DEPTH OF A CHARGED ACCEPTOR FROM THE WIDTH OF ITS SURFACE POTENTIAL

1. Model and conventions

• Host: InP filling z > 0, with its (110) surface at z = 0. It is treated as a uniform linear dielectric with ε_r = 12.34 (compiled value, 300 K, Rakita 2019).
• Defect: one ionised Zn acceptor, a point charge q = −e on the axis ρ = 0 at depth d.
• Tip: a flat grounded metal plane at z = −s, with assumed gap s = 1 nm. Vacuum fills −s < z < 0.
• Mobile charge: none in the host. Screening comes from the tip.
• φ is the acceptor's own contribution to the potential, in SI units. Since q < 0, φ is negative; "maximum" and "width" refer to |φ| at z = 0.
• Data: a synthetic trace, calculated from this model. Its depth is chosen so that the full width at half maximum is w = 10 nm.

Task: recover d from w.

2. Attempt (WRONG)

The steps below lead to a wrong depth.

(a) Take vacuum for all z < 0 and let φ vanish at infinity.

(b) Use image charges. For z < 0, the potential is that of a charge q′ at depth d in vacuum. For z > 0, it is that of q at z = d and q″ at z = −d, both in a medium of permittivity ε_r.

(c) Match at z = 0:
  continuity of φ: q′ = (q + q″)/ε_r
  continuity of ε ∂φ/∂z: q′ = q − q″
Eliminating q″ gives q′ = 2q/(ε_r + 1).

(d) The surface potential follows:
  φ(ρ) = q / [2πε₀(ε_r + 1) √(ρ² + d²)].

(e) Half maximum requires √(ρ² + d²) = 2d, so ρ = √3 d and
  w = 2√3 d.

(f) Wrong answer: d = w/(2√3) = 2.89 nm, apparently independent of ε_r.

3. Symptom

Read the same trace at a quarter of its maximum. Formula (d) then requires √(ρ² + d²) = 4d, so the full width v at quarter maximum is 2√15 d. Two consequences can be checked against the trace.

• Formula (d) predicts v/w = √5 = 2.24. The trace has v = 17.8 nm, hence v/w = 1.78.
• The depth from the quarter width is v/(2√15) = 2.30 nm. The depth from the half width is 2.89 nm.

One charge has one depth, yet the two readings of one curve disagree. The trace falls off faster than formula (d) allows. Changing d stretches that formula laterally without changing v/w, so no choice of d repairs it.

4. The faulty line

The fault is line (a). The vacuum ends at z = −s, where the grounded tip imposes φ = 0. Steps (b) to (e) are correct for a tip at infinity, but the trace belongs to a tip at finite distance.

5. Mended derivation

Step 1. Expand in cylindrical waves.

For a point charge,
  1/√(ρ² + (z − d)²) = ∫₀^∞ J₀(kρ) e^(−k|z−d|) dk.

Write φ = [q/(4πε₀ε_r)] ∫₀^∞ J₀(kρ) A(k,z) dk, with
  z > 0: A = e^(−k|z−d|) + B e^(−kz)
  −s < z < 0: A = S sinh[k(z + s)]/sinh(ks).

The second form vanishes at the tip. S is the amplitude at the surface.

Step 2. Match at z = 0.

  Continuity of φ: e^(−kd) + B = S
  Continuity of ε ∂φ/∂z: ε_r [e^(−kd) − B] = S coth(ks)

Insert B = S − e^(−kd) in the second line:
  S = 2ε_r e^(−kd) / [ε_r + coth(ks)].

Therefore
  φ(ρ) = (q/2πε₀) ∫₀^∞ J₀(kρ) e^(−kd) / [ε_r + coth(ks)] dk.

For s → ∞, coth(ks) → 1 and formula (d) returns.

Step 3. Turn the integral into images.

Set β = (ε_r − 1)/(ε_r + 1) and u = e^(−2ks). Then
  1/[ε_r + coth(ks)] = (1 − u) / [(ε_r + 1)(1 − βu)].

Since 0 < β < 1 and 0 < u < 1, a geometric series gives
  (1 − u)/(1 − βu) = 1 − Σ pₙ uⁿ, with pₙ = (1 − β)βⁿ⁻¹ and n = 1, 2, 3, …

Each factor uⁿ moves a source from depth d to depth Dₙ = d + 2ns. Integrating term by term,

  φ(ρ) = q/[2πε₀(ε_r + 1)] · f(ρ),
  f(ρ) = 1/√(ρ² + d²) − Σ pₙ/√(ρ² + Dₙ²).

The weights pₙ are positive and add up to 1. The sum is the tip's screening, which line (a) discarded.

Step 4. Find the sign of the error.

First, f has one half-maximum radius. Its slope is
  f′(ρ) = −ρ [ (ρ² + d²)^(−3/2) − Σ pₙ (ρ² + Dₙ²)^(−3/2) ].
Because Dₙ > d and Σ pₙ = 1, the bracket is positive. So f decreases steadily for ρ > 0.

Next, test the radius ρ = √3 d from the wrong attempt. The first term of f has fallen to half its central value. For each image,
  √(3d² + Dₙ²) < 2Dₙ,
so the subtracted term is still larger than half its central value. Hence f(√3 d) < f(0)/2, and the half maximum is reached earlier:

  w < 2√3 d, or d > w/(2√3).

Within this model the unscreened formula makes the acceptor too shallow for every finite gap.

Step 5. Solve for the depth.

The mended condition is
  f(w/2) = ½ f(0).

At fixed w, s and ε_r this is an equation for d. At d = w/(2√3) the left side is smaller than the right, by Step 4. At d = w it is larger, by numerical evaluation. A root lies between them:

  d = 3.99 nm.

Inserted in the integral of Step 2, this depth gives half the central potential at ρ = w/2 and a quarter of it at ρ = v/2. The two widths now agree on one depth.

Radius ρ is the variable in the plot of |φ(ρ)|/|φ(0)|, with ε_r = 12.34 and the assumed gap s = 1 nm held fixed for the screened model. Its depth is 3.99 nm, while formula (d) is drawn with its own depth of 2.89 nm, so that both curves have the half width w = 10 nm. They meet at half maximum, but the screened curve falls to a quarter at ρ = 8.90 nm and the unscreened one only at 11.2 nm.

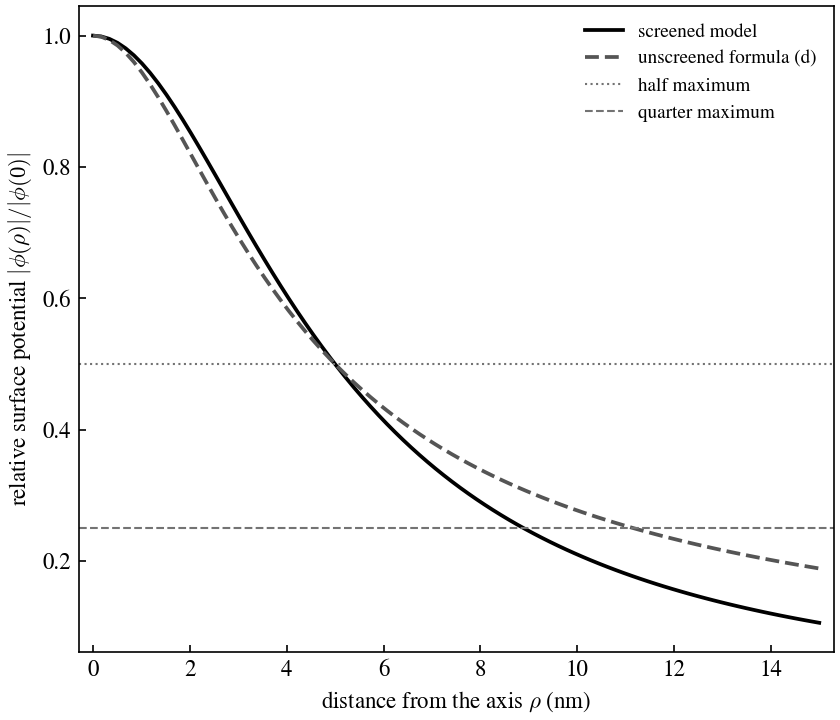

6. Size of the error

For w = 10 nm, ε_r = 12.34 and the assumed gap of 1 nm:

  unscreened depth: 2.89 nm
  screened depth: 3.99 nm
  unscreened result too shallow by: 27.7%

The amplitude is wrong too. With its own depth, formula (d) predicts a central |φ| of 74.8 mV. The screened model gives 36.0 mV.

These are results of the model with its assumed gap. For the same w, an assumed gap of 0.5 nm gives d = 4.49 nm, while an assumed gap of 2.0 nm gives d = 3.59 nm. The gap is therefore an input to the depth determination.

Now fix the gap at 1 nm and choose the depth. The table compares the screened width with the depth that 2√3 would assign to it.

True d (nm) | Width w (nm) | w/(2√3) (nm) | Too shallow by (%)
1 | 2.97 | 0.858 | 14.2
2 | 5.49 | 1.59 | 20.7
4 | 10.0 | 2.89 | 27.7
8 | 18.1 | 5.23 | 34.6

Across these rows, the relative error grows with depth.

7. Which length decides?

Let η be the fraction by which the tip lowers the central potential at fixed d:
  η = d Σ pₙ/(d + 2ns).

Upper bound: each denominator is at least d + 2s. Lower bound: 1/x is convex, so Jensen's inequality allows n to be replaced by its mean, Σ n pₙ = 1/(1 − β) = (ε_r + 1)/2. Together,

  d/[d + (ε_r + 1)s] < η < d/(d + 2s).

For the recovered depth, η = 0.335, between the bounds 0.230 and 0.666.

• If s ≫ d, the upper bound tends to zero and the unscreened amplitude returns.
• If d is comparable with (ε_r + 1)s, the lower bound is a finite fraction. Here (ε_r + 1)s = 13.3 nm. A gap equal to d does not remove the screening: the lower bound is then 1/(ε_r + 2).

8. Two limits

Far from the acceptor. Expand f for ρ much larger than d and (ε_r + 1)s. The 1/ρ terms cancel because Σ pₙ = 1. The next term contains
  ½(Σ pₙDₙ² − d²) = (ε_r + 1)s(d + ε_r s),
where Σ n² pₙ = ε_r(ε_r + 1)/2 was used. Thus
  φ(ρ) → q s(d + ε_r s)/(2πε₀ρ³).
The unscreened tail falls as 1/ρ, the screened one as 1/ρ³.

Very small gap. Let s → 0 at fixed d and ε_r. Then 1/[ε_r + coth(ks)] divided by s tends to k. Since y coth y ≥ 1 for y > 0, the quotient never exceeds k, so the factor e^(−kd) permits the limit under the integral:
  φ(ρ)/s → (q/2πε₀) d/(ρ² + d²)^(3/2).
Half maximum now requires (ρ² + d²)^(3/2) = 2d³, hence
  w → 2√(2^(2/3) − 1) d = 1.53 d.
The unscreened prefactor is 2√3 = 3.46. Using it in this limit returns 0.442 of the true depth.

9. Result to carry away

• Tip at infinity, no mobile charge: d = w/(2√3), independent of ε_r.
• Flat grounded tip at gap s, no mobile charge: solve f(w/2) = ½ f(0). The answer depends on s and ε_r, and it exceeds w/(2√3).
• Check: compare v/w with √5. A smaller ratio contradicts the unscreened formula before any depth is quoted.